Dear Marta,

The ratio of Ga to As displacement in the zone-centre optic mode of GaAs follows from the masses once the force constants respect rigid translation. The forces on displaced sublattices then determine the one remaining parameter, a force constant $K$. Below I derive both statements, infer $K$ from a set of forces, and follow the errors through.

**What translation requires**

Take a periodic block of the crystal with atoms at equilibrium and no macroscopic electric field. Atom $k$ in cell $l$ has mass $M_k$ and displacement $u_a(lk)$, with $a=x,y,z$. In the harmonic approximation the forces are

$$F_a(lk)=-\sum_{l'k'b}\Phi_{ab}(lk,l'k')\,u_b(l'k').$$

Shift every atom by the same vector $c_b$. The relative positions do not change, so the forces stay zero. Since $c_b$ is arbitrary,

$$\sum_{l'k'}\Phi_{ab}(lk,l'k')=0 .$$

This is the acoustic sum rule. It fixes the on-site block as minus the sum of all the others:

$$\Phi_{ab}(lk,lk)=-\sum_{(l'k')\neq(lk)}\Phi_{ab}(lk,l'k').$$

At $q=0$ all cells move alike. With $u_a(k)=e_a(k)M_k^{-1/2}e^{-i\omega t}$ the modes obey

$$\sum_{k'b}D_{ab}(kk')\,e_b(k')=\omega^2e_a(k),\qquad D_{ab}(kk')=\frac{C_{ab}(kk')}{\sqrt{M_kM_{k'}}},\qquad C_{ab}(kk')=\sum_{l'}\Phi_{ab}(lk,l'k').$$

Insert $e_b(k')=\sqrt{M_{k'}}\,c_b$. The left side becomes $M_k^{-1/2}\sum_b c_b\sum_{k'}C_{ab}(kk')$, which vanishes by the sum rule. Three independent vectors $c$ give three modes with $\omega=0$.

Because $\Phi$ is a matrix of second derivatives, $D$ is real and symmetric. For $n$ atoms per cell, the other $3n-3$ eigenvectors can therefore be chosen orthogonal to these three:

$$\sum_k\sqrt{M_k}\,e_a(k)=0\quad\Longrightarrow\quad\sum_kM_ku_a(k)=0 .$$

They leave the centre of mass of the cell at rest.

**GaAs: one parameter**

Write G for Ga and A for As, with one mass per sublattice, $M_G$ = 69.723 amu and $M_A$ = 74.922 amu. Let $M=M_G+M_A$ and $\mu=M_GM_A/M$. The tetrahedral point group of zinc blende makes each block $C_{ab}(kk')$ a multiple of $\delta_{ab}$, so one Cartesian direction suffices. The sum rule and the symmetry of $C$ then leave

$$C=K\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad \omega^2=0\ \text{ or }\ \omega^2=\frac{K}{\mu}.$$

In the optic mode the centre of mass is at rest, hence

$$r\equiv\frac{u_G}{u_A}=-\frac{M_A}{M_G}.$$

The value is −1.0746. The minus sign means opposite motion, and the lighter Ga moves farther. Since the field is zero, this is the transverse optic (TO) mode.

**The readings**

The following forces are made up for this exercise and rounded to the last digit shown. They stand for a calculation in which one whole sublattice is moved by $u_0$ = 0.010 Å along $x$. Each entry is the $x$ force per atom, in meV/Å.

| Sublattice moved | Force on Ga | Force on As |
|---|---|---|
| Ga | −98.1 | +97.5 |
| As | +97.2 | −97.6 |

I take the four errors as independent, with zero mean and an assumed standard error $\sigma_F$ = 0.4 meV/Å, rounding included. The displacement and the masses count as error-free.

**Inferring $K$**

Define $P_{kk'}=-F_k/u_0$ when sublattice $k'$ is moved. The model predicts $P_{GG}=P_{AA}=K$ and $P_{GA}=P_{AG}=-K$. Least squares minimises

$$(P_{GG}-K)^2+(P_{AA}-K)^2+(P_{GA}+K)^2+(P_{AG}+K)^2,$$

and setting the derivative to zero gives

$$\hat K=\tfrac14\,(P_{GG}+P_{AA}-P_{GA}-P_{AG}),\qquad \sigma_K=\frac{\sigma_F}{2u_0}.$$

The error follows because four independent terms, each with standard error $\sigma_F/u_0$, enter with weight $1/4$. The readings yield $\hat K$ = 9.76 ± 0.02 eV/Å². The sum of squared residuals, divided by $(\sigma_F/u_0)^2$, is 2.6, below its expectation of 3 for four readings and one parameter.

Since $\omega=\sqrt{K/\mu}$, to first order

$$\frac{\sigma_\omega}{\omega}=\frac{\sigma_K}{2\hat K}.$$

As a wavenumber $\omega/2\pi c$, with $c$ now the speed of light, the inferred TO frequency is 271.1 ± 0.3 cm⁻¹.

**What happens if the rule is not imposed**

Suppose you diagonalise the raw matrix $P$ instead. Its column sums measure the violation of the rule:

$$S_G=P_{GG}+P_{AG},\qquad S_A=P_{GA}+P_{AA}.$$

Here they are 0.060 and 0.040 eV/Å². Adding the two equations of motion gives

$$\omega^2(M_Gu_G+M_Au_A)=S_Gu_G+S_Au_A,$$

so the raw displacement ratio is

$$r_{\rm raw}=-\frac{M_A-S_A/\omega^2}{M_G-S_G/\omega^2}.$$

With the optic root of $P$ this equals −1.0759. To first order in the violation, with $\omega^2=K/\mu$,

$$\frac{r_{\rm raw}}{r}-1=\frac{M_AS_G-M_GS_A}{KM}.$$

The two column sums share no reading, and each has variance $2\sigma_F^2/u_0^2$. The relative standard error of the raw ratio is therefore

$$\frac{\sigma_r}{|r|}=\frac{\sigma_F}{u_0K}\,\frac{\sqrt{2(M_A^2+M_G^2)}}{M},$$

or 0.41 %. The actual shift, 0.12 %, lies within it. With the rule imposed, $K$ cancels from the ratio and this error disappears.

The acoustic root is more sensitive. Put $P=C+\Delta$ and $S=S_G+S_A$, which is the sum of all elements of $\Delta$. Then

$$\det P=KS+O(\Delta^2).$$

The product of the two values of $\omega^2$ is $\det P/(M_GM_A)$. Dividing by the optic value $K/\mu$ leaves, to first order,

$$\omega_{\rm ac}^2=\frac{S}{M},\qquad \sigma(\omega_{\rm ac}^2)=\frac{2\sigma_F}{u_0M}.$$

The readings give a spurious acoustic wavenumber of 13.7 cm⁻¹ where translation demands zero; a negative $S$ would make it imaginary. One standard error of $\omega_{\rm ac}^2$ corresponds to 12 cm⁻¹, more than ten times the error of the TO wavenumber. The reason is that the force error enters the acoustic frequency through a square root and the optic frequency linearly. The value of $S$ is less than two of its standard errors from zero, so at that level the readings are compatible with the sum rule.

The square-root and linear dependences on the force error appear as two straight lines of different slope when both wavenumbers are plotted against $\sigma_F$ on logarithmic axes, with $u_0$ = 0.010 Å, $\hat K$ = 9.76 eV/Å² and the GaAs masses held fixed. Smaller force errors reduce the acoustic wavenumber more slowly than the TO error, so the ratio between them grows towards the left.

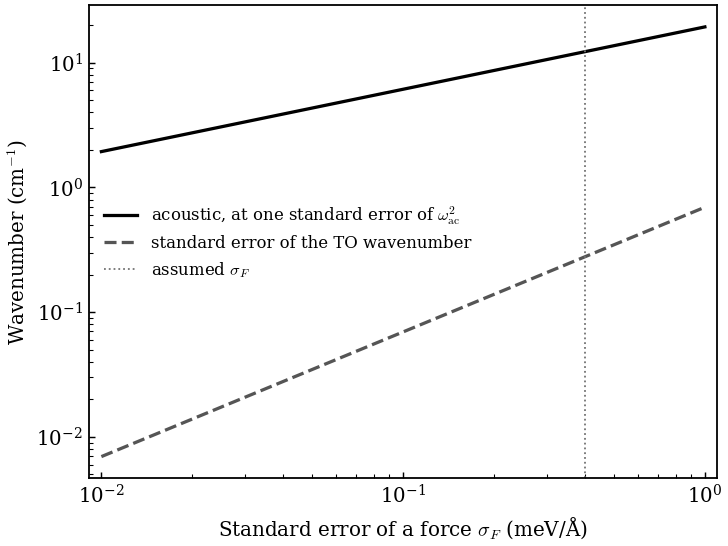

**From the model to the crystal**

The inferred $\hat K$ belongs to the made-up readings. For GaAs itself, the compiled TO wavenumber of 271 cm⁻¹ (Han 2011) inserted in $K=\mu\omega^2$ gives 9.75 eV/Å² within the same harmonic model. The displacement ratio needs neither number: if the relative displacement $u_G-u_A$ is $w$, then

$$u_G=\frac{M_A}{M}\,w,\qquad u_A=-\frac{M_G}{M}\,w,$$

so Ga carries 51.8 % of the relative motion and As the rest.

With best wishes,

Henrik